# Free-site fraction and growth rate of SiGe with germanium-enhanced hydrogen desorption

## Problem

A $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film grows from silane and germane on a surface partly covered by hydrogen. Both gases adsorb on pairs of free sites. Hydrogen leaves by a first-order process whose rate constant rises with $x$. For the model defined below, find:

- (a) the adsorption rate and the film composition;
- (b) the balance equation for the free sites;
- (c) the steady free-site fraction, with a proof that the surface approaches it;
- (d) the growth rate and its two limits;
- (e) the response of the growth rate to pressure, temperature and germanium content;
- (f) the values for $x$ = 0.3 at 500 °C.

## Premises and conventions

**P1. Surface.** The surface has $N$ sites per unit area, and the film has $n$ atoms per unit volume. Both numbers are independent of time and of $x$. A site is either free, written $*$, or holds one hydrogen atom, written $\mathrm{H}^*$. The free fraction at time $t$ is $f$, the hydrogen coverage is $1-f$, and the steady value of $f$ is called $v$.

**P2. Gas.** The molecules arriving at the surface come from an ideal gas with a Maxwell velocity distribution at the surface temperature $T$. The partial pressures at the surface are constant: $p_{\mathrm{Si}}>0$ for $\mathrm{SiH_4}$ and $p_{\mathrm{Ge}}\ge 0$ for $\mathrm{GeH_4}$. The molecular masses are $m_{\mathrm{Si}}$ and $m_{\mathrm{Ge}}$. No reaction takes place in the gas.

**P3. Two-site adsorption.** An arriving molecule $\mathrm{MH_4}$, with M = Si or Ge, meets one pair of neighbouring sites. If either site is occupied, the molecule is reflected. If both are free, it reacts with probability $S_{\mathrm{Si}}$ or $S_{\mathrm{Ge}}$ according to

$$\mathrm{MH_4}+2\,* \;\to\; \mathrm{MH_3^*}+\mathrm{H^*}.$$

These sticking coefficients refer to a hydrogen-free surface. They are assumed positive parameters of the model, independent of $T$, $x$ and $f$.

**P4. Decomposition.** The adsorbed fragment passes its hydrogen to the surface according to

$$\mathrm{MH_3^*}+2\,* \;\to\; \mathrm{M(film)}+3\,\mathrm{H^*}.$$

The incorporated atom buries the site beneath it and supplies a new one, which carries one of the three hydrogen atoms. This step is taken as instantaneous, so fragments hold no share of the sites. Incorporated atoms do not leave the film.

**P5. Random occupation.** The sites are occupied independently of one another.

**P6. First-order hydrogen loss.** Hydrogen leaves as $\mathrm{H_2}$ and does not readsorb. The number of hydrogen **atoms** lost per unit area and time is $kN(1-f)$. The flux of $\mathrm{H_2}$ molecules is half of this, and without adsorption the coverage would decay as $e^{-kt}$.

**P7. Effect of germanium.** The surface layer has the composition $x$ of the material being deposited. The desorption barrier falls linearly with $x$:

$$k(x)=\nu\exp\!\left[-\frac{E(x)}{k_BT}\right],\qquad E(x)=E_0-x\,\Delta E. \tag{1}$$

Here $k_B$ is Boltzmann's constant. The prefactor $\nu$ and the energies $E_0>\Delta E>0$ are assumed constants of the model.

## Solution

### (a) Adsorption rate and composition

**Incident fluxes.** By P2, species $i$ has the number density $p_i/k_BT$. Let $c$ be the velocity component directed towards the surface. Molecules with this component between $c$ and $c+dc$ strike the surface at a rate per unit area equal to $c$ times their density. Integration over $c>0$ gives

$$F_i=\frac{p_i}{k_BT}\sqrt{\frac{m_i}{2\pi k_BT}}\int_0^\infty c\,e^{-m_ic^2/2k_BT}\,dc .$$

The integral equals $k_BT/m_i$, so

$$F_i=\frac{p_i}{\sqrt{2\pi m_ik_BT}}. \tag{2}$$

**Adsorption rates.** Each site of a pair is free with probability $f$. By P5 the two probabilities multiply, and the pair is free with probability $f^2$. By P3 the number of molecules of species $i$ adsorbed per unit area and time is then

$$R_i=S_iF_if^2 .$$

Define the total flux $F$ and the flux-weighted mean sticking coefficient $S$ by

$$F=F_{\mathrm{Si}}+F_{\mathrm{Ge}},\qquad S=\frac{S_{\mathrm{Si}}F_{\mathrm{Si}}+S_{\mathrm{Ge}}F_{\mathrm{Ge}}}{F}. \tag{3}$$

The total adsorption rate becomes

$$R=R_{\mathrm{Si}}+R_{\mathrm{Ge}}=SFf^2. \tag{4}$$

**Composition.** By P4 each adsorbed molecule adds one atom to the film. The germanium fraction of the deposit is therefore $R_{\mathrm{Ge}}/R$. The factor $f^2$ is common to both gases and cancels:

$$x=\frac{S_{\mathrm{Ge}}F_{\mathrm{Ge}}}{SF},\qquad 1-x=\frac{S_{\mathrm{Si}}F_{\mathrm{Si}}}{SF}. \tag{5}$$

Dividing the first relation by the second and inserting (2) gives

$$\frac{x}{1-x}=\frac{S_{\mathrm{Ge}}}{S_{\mathrm{Si}}}\,\frac{p_{\mathrm{Ge}}}{p_{\mathrm{Si}}}\sqrt{\frac{m_{\mathrm{Si}}}{m_{\mathrm{Ge}}}}. \tag{6}$$

The right side contains neither $f$ nor $k$ nor $T$. The gas mixture thus fixes $x$, and with it $k(x)$, before the hydrogen balance is solved. In that balance $k$ is a constant.

Solving (5) for the two fluxes and adding them expresses the mean sticking coefficient through the film composition:

$$\frac1S=\frac{1-x}{S_{\mathrm{Si}}}+\frac{x}{S_{\mathrm{Ge}}}. \tag{7}$$

### (b) Balance of free sites

Adding the reactions of P3 and P4 eliminates the fragment:

$$\mathrm{MH_4}+4\,* \;\to\; \mathrm{M(film)}+4\,\mathrm{H^*}.$$

Two different counts enter the balance. The first step needs two free sites and sets the rate, which gives the power $f^2$ in (4). The complete reaction places four hydrogen atoms on the surface, so each adsorbed molecule removes four free sites.

Free sites are therefore consumed at the rate $4SFf^2$ per unit area. By P6 each desorbing hydrogen atom frees one site, so free sites are created at the rate $kN(1-f)$. The number of free sites per unit area is $Nf$, and $N$ is constant by P1. Hence

$$N\frac{df}{dt}=kN(1-f)-4SFf^2. \tag{8}$$

Introduce the dimensionless ratio

$$b=\frac{k(x)\,N}{4SF}. \tag{9}$$

Its numerator is the hydrogen loss from a fully covered surface, and its denominator is the hydrogen supply to a fully free surface. Dividing (8) by $N$ and using $4SF/N=k/b$ gives

$$\frac{df}{dt}=\frac{k}{b}\left[\,b(1-f)-f^2\,\right]. \tag{10}$$

### (c) Steady free-site fraction

**The root.** In the steady state $df/dt=0$ and $f=v$, so (10) requires

$$v^2=b\,(1-v). \tag{11}$$

The polynomial $P(f)=f^2+bf-b$ has the values $P(0)=-b<0$ and $P(1)=1>0$. It therefore has a root between 0 and 1. The product of its two roots is $-b$, so the other root is negative and cannot be a fraction of sites. The quadratic formula gives the admissible root as

$$\boxed{\,v=\frac{\sqrt{b^2+4b}-b}{2}\,} \tag{12}$$

and the rejected root as $v_-=-b-v$.

Equation (11) can also be written $b=v^2/(1-v)$. On $0<v<1$ the numerator rises and the denominator falls with $v$, so $b$ increases from 0 to infinity. Each positive $b$ thus belongs to one value of $v$, and $v$ increases with $b$.

**Approach to the steady state.** In terms of the two roots, (10) reads

$$\frac{df}{dt}=-\frac{k}{b}\,(f-v)(f-v_-).$$

Put $D=v-v_-=2v+b$ and define

$$u=\frac{f-v}{f-v_-}.$$

The denominator is positive for $0\le f\le1$, and $u<1$ because $v>v_-$. Since $du/df=D/(f-v_-)^2$, the chain rule gives

$$\frac{du}{dt}=-\frac{kD}{b}\,u,\qquad\text{so}\qquad u(t)=u(0)\,e^{-t/\tau},\quad \tau=\frac{b}{kD}.$$

From (11), $v/b=(1-v)/v$. Therefore $D/b=1+2(1-v)/v=(2-v)/v$, and

$$\tau=\frac{v}{k\,(2-v)}. \tag{13}$$

Solving the definition of $u$ for $f$ gives

$$f(t)-v=\frac{D\,u(t)}{1-u(t)}.$$

As $u$ decays to zero it keeps its sign and stays below 1. The free fraction consequently tends to $v$ from every initial coverage, without crossing it. The steady state (12) is unique and stable, and $\tau$ is its relaxation time.

### (d) Growth rate

**General form.** In the steady state the film gains $R=SFv^2$ atoms per unit area and time. A thickness increment $dz$ contains $n\,dz$ atoms per unit area. The growth rate $G=dz/dt$ is therefore

$$\boxed{\,G=\frac{SF\,v^2}{n}=\frac{SF}{4n}\left(\sqrt{b^2+4b}-b\right)^2\,} \tag{14}$$

Replacing $v^2$ by $b(1-v)$ and inserting (9) gives a second form:

$$G=\frac{kN}{4n}\,(1-v). \tag{15}$$

By P6 and (15), the flux of desorbing $\mathrm{H_2}$ is $kN(1-v)/2=2nG$. Two hydrogen molecules leave for each atom deposited, in agreement with the overall reaction $\mathrm{MH_4}\to\mathrm{M}+2\,\mathrm{H_2}$.

**Two limiting rates.** Define an adsorption rate scale and a desorption rate scale,

$$G_a=\frac{SF}{n},\qquad G_d=\frac{kN}{4n},\qquad\text{so that}\qquad b=\frac{G_d}{G_a}. \tag{16}$$

Equations (14) and (15) state that $G=G_av^2=G_d(1-v)$. Because $0<v<1$, the growth rate lies below both scales. Eliminating $v$ gives the implicit relation

$$\sqrt{\frac{G}{G_a}}+\frac{G}{G_d}=1. \tag{17}$$

**Desorption-limited growth, $b\ll1$.** Write (12) as $v=\sqrt b\,\sqrt{1+b/4}-b/2$. The binomial series gives $v=\sqrt b-b/2+O(b^{3/2})$, and (15) becomes

$$G=G_d\left[1-\sqrt b+\frac b2+O(b^{3/2})\right].$$

The leading term $G_d$ contains neither the flux nor the sticking coefficients separately from $x$. In this limit the surface is nearly covered, and one atom is deposited for every four sites that desorption frees. Equation (11) implies $v^2<b$, which bounds the departure from the limit for every $b$:

$$1-\sqrt b<\frac{G}{G_d}<1. \tag{18}$$

**Adsorption-limited growth, $b\gg1$.** Write (12) as $v=\tfrac b2\left(\sqrt{1+4/b}-1\right)$. The binomial series gives $v=1-1/b+2/b^2-5/b^3+O(b^{-4})$. With $v^2=b(1-v)$, equation (14) becomes

$$G=G_a\left[1-\frac2b+\frac5{b^2}+O(b^{-3})\right].$$

The leading term $G_a$ does not contain $k$. In this limit the surface is nearly free, and growth follows the supply of molecules. From (11), $1-v=v^2/b<1/b$, so $1-v^2=(1-v)(1+v)<2/b$. For every $b$, therefore,

$$1-\frac2b<\frac{G}{G_a}<1. \tag{19}$$

**Time per layer.** A layer of $N$ atoms per unit area has the thickness $N/n$. By (15) it grows in the time

$$t_1=\frac{N}{nG}=\frac{4}{k(1-v)}.$$

Together with (13) this gives

$$\frac{\tau}{t_1}=\frac{v(1-v)}{4(2-v)}<\frac1{16}, \tag{20}$$

where the inequality follows from $v(1-v)\le\tfrac14$ and $2-v>1$. For any parameter values, the relaxation time of the coverage is less than one sixteenth of the time needed to grow one layer.

### (e) Response to pressure, temperature and germanium

**General differential.** Take the logarithm of $b=v^2/(1-v)$ and differentiate:

$$d\ln b=\left(2+\frac{v}{1-v}\right)d\ln v=\frac{2-v}{1-v}\,d\ln v .$$

From $G=G_av^2$ we have $d\ln G=d\ln G_a+2\,d\ln v$. From (16), $d\ln b=d\ln G_d-d\ln G_a$. Combining the three relations gives

$$d\ln G=\gamma\,d\ln G_d+(1-\gamma)\,d\ln G_a,\qquad \gamma=\frac{2(1-v)}{2-v}. \tag{21}$$

The weights $\gamma$ and $1-\gamma=v/(2-v)$ both lie between 0 and 1, so $G$ increases with each of the two scales. They are equal at $v=2/3$, which corresponds to $b=4/3$. For $b<4/3$, a given small relative change of $k$ alters the growth rate more than the same relative change of $SF$.

**Pressure.** Multiply both partial pressures by a common factor at fixed $T$, and let $p$ be their sum. By (6) the composition is unchanged, and so are $S$, $k$ and $G_d$. By (2), $G_a$ is proportional to $p$. The reaction order is therefore

$$\frac{\partial\ln G}{\partial\ln p}=1-\gamma=\frac{v}{2-v}. \tag{22}$$

It runs from 0 on a covered surface to 1 on a free surface.

**Temperature.** At fixed partial pressures $x$ and $S$ do not depend on $T$. Equation (1) gives $d\ln G_d/dT=E(x)/k_BT^2$, and (2) gives $d\ln G_a/dT=-1/(2T)$. The apparent activation energy of growth, defined as $E_{\mathrm{app}}=k_BT^2\,\partial\ln G/\partial T$, follows from (21):

$$E_{\mathrm{app}}=\gamma\,E(x)-(1-\gamma)\,\frac{k_BT}{2}. \tag{23}$$

It is smaller than the desorption barrier and tends to that barrier as $b\to0$.

**Germanium.** Add germane at fixed $T$ and fixed silane pressure. By (5), $SF=S_{\mathrm{Si}}F_{\mathrm{Si}}/(1-x)$. By (1), $k(x)=k(0)\,e^{x\Delta E/k_BT}$. Relative to growth from silane alone, the two scales are multiplied by

$$\lambda_a=\frac{G_a(x)}{G_a(0)}=\frac1{1-x},\qquad \lambda_d=\frac{G_d(x)}{G_d(0)}=e^{x\Delta E/k_BT}. \tag{24}$$

Inserting their logarithmic derivatives in (21) gives

$$\frac{\partial\ln G}{\partial x}=\gamma\,\frac{\Delta E}{k_BT}+\frac{1-\gamma}{1-x}. \tag{25}$$

The first term comes from faster hydrogen desorption and the second from the added supply of molecules. Both are positive, so the growth rate rises with $x$ throughout $0\le x<1$.

The total enhancement can be bounded. If both scales are multiplied by the same factor, $b$ and $v$ are unchanged and $G$ is multiplied by that factor. Since $G$ increases with each scale, replacing both factors by the smaller one lowers it, and replacing both by the larger one raises it. Hence

$$\min(\lambda_a,\lambda_d)\le\frac{G(x)}{G(0)}\le\max(\lambda_a,\lambda_d). \tag{26}$$

For the free fraction the two effects compete, because the added germane also brings hydrogen. Equations (16) and (24) give $b(x)=b(0)\,(1-x)\,e^{x\Delta E/k_BT}$, whose logarithmic derivative is $\Delta E/k_BT-1/(1-x)$. If $\Delta E>k_BT$, then $b$, and with it $v$, rises with $x$ up to

$$x^*=1-\frac{k_BT}{\Delta E} \tag{27}$$

and falls beyond it.

**Range of validity.** Equations (12) and (14) hold under P1–P7, for constant temperature and partial pressures, $0\le x<1$ and the steady state reached as described in (c). Their derivation uses the constancy of $k$ at given $x$ and $T$, but not the form (1). That form enters (23) to (25) and (27).

### (f) Numerical illustration

**Data.** The given conditions are $x$ = 0.3, a temperature of 500 °C, that is $T$ = 773.15 K, and a silane partial pressure of 1 Pa. The molecular masses are 32.12 amu for silane and 76.66 amu for germane.

The model film is taken to have a diamond cubic lattice of cell edge $a$ and a (001) surface with one site per surface atom. The parameters in the table are assumed, and all results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Cell edge $a$ | 0.55 nm |
| Sticking coefficient $S_{\mathrm{Si}}$ | 0.001 |
| Sticking coefficient $S_{\mathrm{Ge}}$ | 0.005 |
| Prefactor $\nu$ | 1 × 10¹³ s⁻¹ |
| Barrier $E_0$ | 2.1 eV |
| Barrier lowering $\Delta E$ | 0.5 eV |

**Step 1: densities.** The cubic cell contains eight atoms in four (001) planes, so $n=8/a^3$ and $N=na/4=2/a^2$. This gives $n$ = 4.81 × 10²² cm⁻³ and $N$ = 6.61 × 10¹⁴ cm⁻².

**Step 2: gas mixture and fluxes.** By (6), the required composition needs $p_{\mathrm{Ge}}$ = 0.132 Pa. Equation (2) gives $F_{\mathrm{Si}}$ = 1.67 × 10¹⁸ cm⁻² s⁻¹ and $F_{\mathrm{Ge}}$ = 1.43 × 10¹⁷ cm⁻² s⁻¹. From (3), the total flux is $F$ = 1.82 × 10¹⁸ cm⁻² s⁻¹ and the mean sticking coefficient is $S$ = 0.00132, in agreement with (7). Their product is $SF$ = 2.39 × 10¹⁵ cm⁻² s⁻¹.

**Step 3: desorption.** The thermal energy is $k_BT$ = 0.0666 eV and the barrier is $E(x)$ = 1.95 eV. Equation (1) gives $k$ = 1.95 s⁻¹.

**Step 4: free fraction.** Equation (9) gives $b$ = 0.135, and (12) gives $v$ = 0.306. The hydrogen coverage is $1-v$ = 0.694.

**Step 5: growth rate.** The two scales are $G_a$ = 0.497 nm/s and $G_d$ = 0.0669 nm/s. Equation (14) gives $G=G_av^2$ = 0.0464 nm/s, and (15) gives the same value. One layer grows in $t_1$ = 2.96 s, while the coverage relaxes with $\tau$ = 0.0928 s, in accord with (20).

**Step 6: sensitivities.** Since $b<4/3$, desorption carries the larger weight in (21), with $\gamma$ = 0.820. The pressure order (22) is 0.180, and the apparent activation energy (23) is 1.59 eV. The composition lies below $x^*$ = 0.867, so a further addition of germane would raise the free fraction.

**Step 7: share of the enhanced desorption.** The table compares three cases at the same temperature and silane pressure. In the middle column germane is added while the rate constant is held at $k(0)$.

| Quantity | Silane alone | Alloy with $k(0)$ | Alloy with $k(x)$ |
|---|---|---|---|
| $SF$ in cm⁻² s⁻¹ | 1.67 × 10¹⁵ | 2.39 × 10¹⁵ | 2.39 × 10¹⁵ |
| $k$ in s⁻¹ | 0.205 | 0.205 | 1.95 |
| $b$ | 0.0202 | 0.0142 | 0.135 |
| $v$ | 0.133 | 0.112 | 0.306 |
| $G$ in nm/s | 0.00610 | 0.00625 | 0.0464 |

The added supply by itself lowers the free fraction and multiplies the growth rate by 1.02. The lower desorption barrier raises the free fraction and contributes the larger factor, 7.43. The total enhancement is 7.60, which lies between $\lambda_a$ = 1.43 and $\lambda_d$ = 9.50, as (26) requires.

At which temperatures does germanium speed up growth the most? The plot shows $G$ against temperature for $x$ = 0.3 and $p_{\mathrm{Si}}$ = 1 Pa, together with its two limits $G_d$ and $G_a$ and the rate from silane alone at the same silane pressure. At low temperature the alloy follows $G_d$ and gains nearly the large factor $\lambda_d$ from its lower barrier, whereas at high temperature it levels off just below $G_a$ and the gain shrinks towards the supply factor $\lambda_a$ = 1.43.

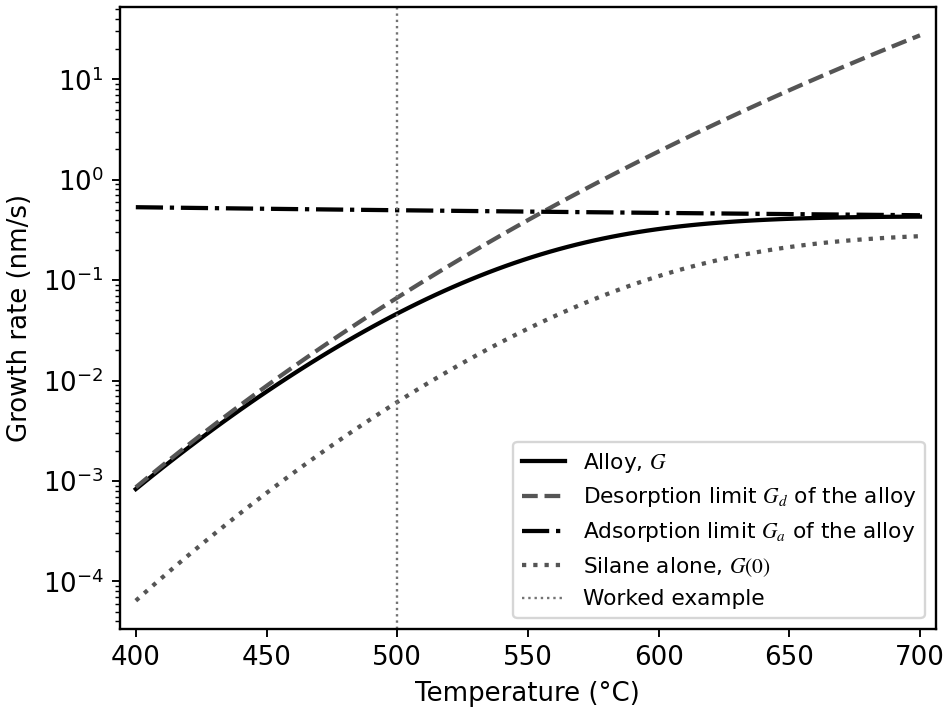

**Answer.** For $x$ = 0.3 at 500 °C the model has a steady free-site fraction $v$ = 0.306 and a growth rate $G$ = 0.0464 nm/s.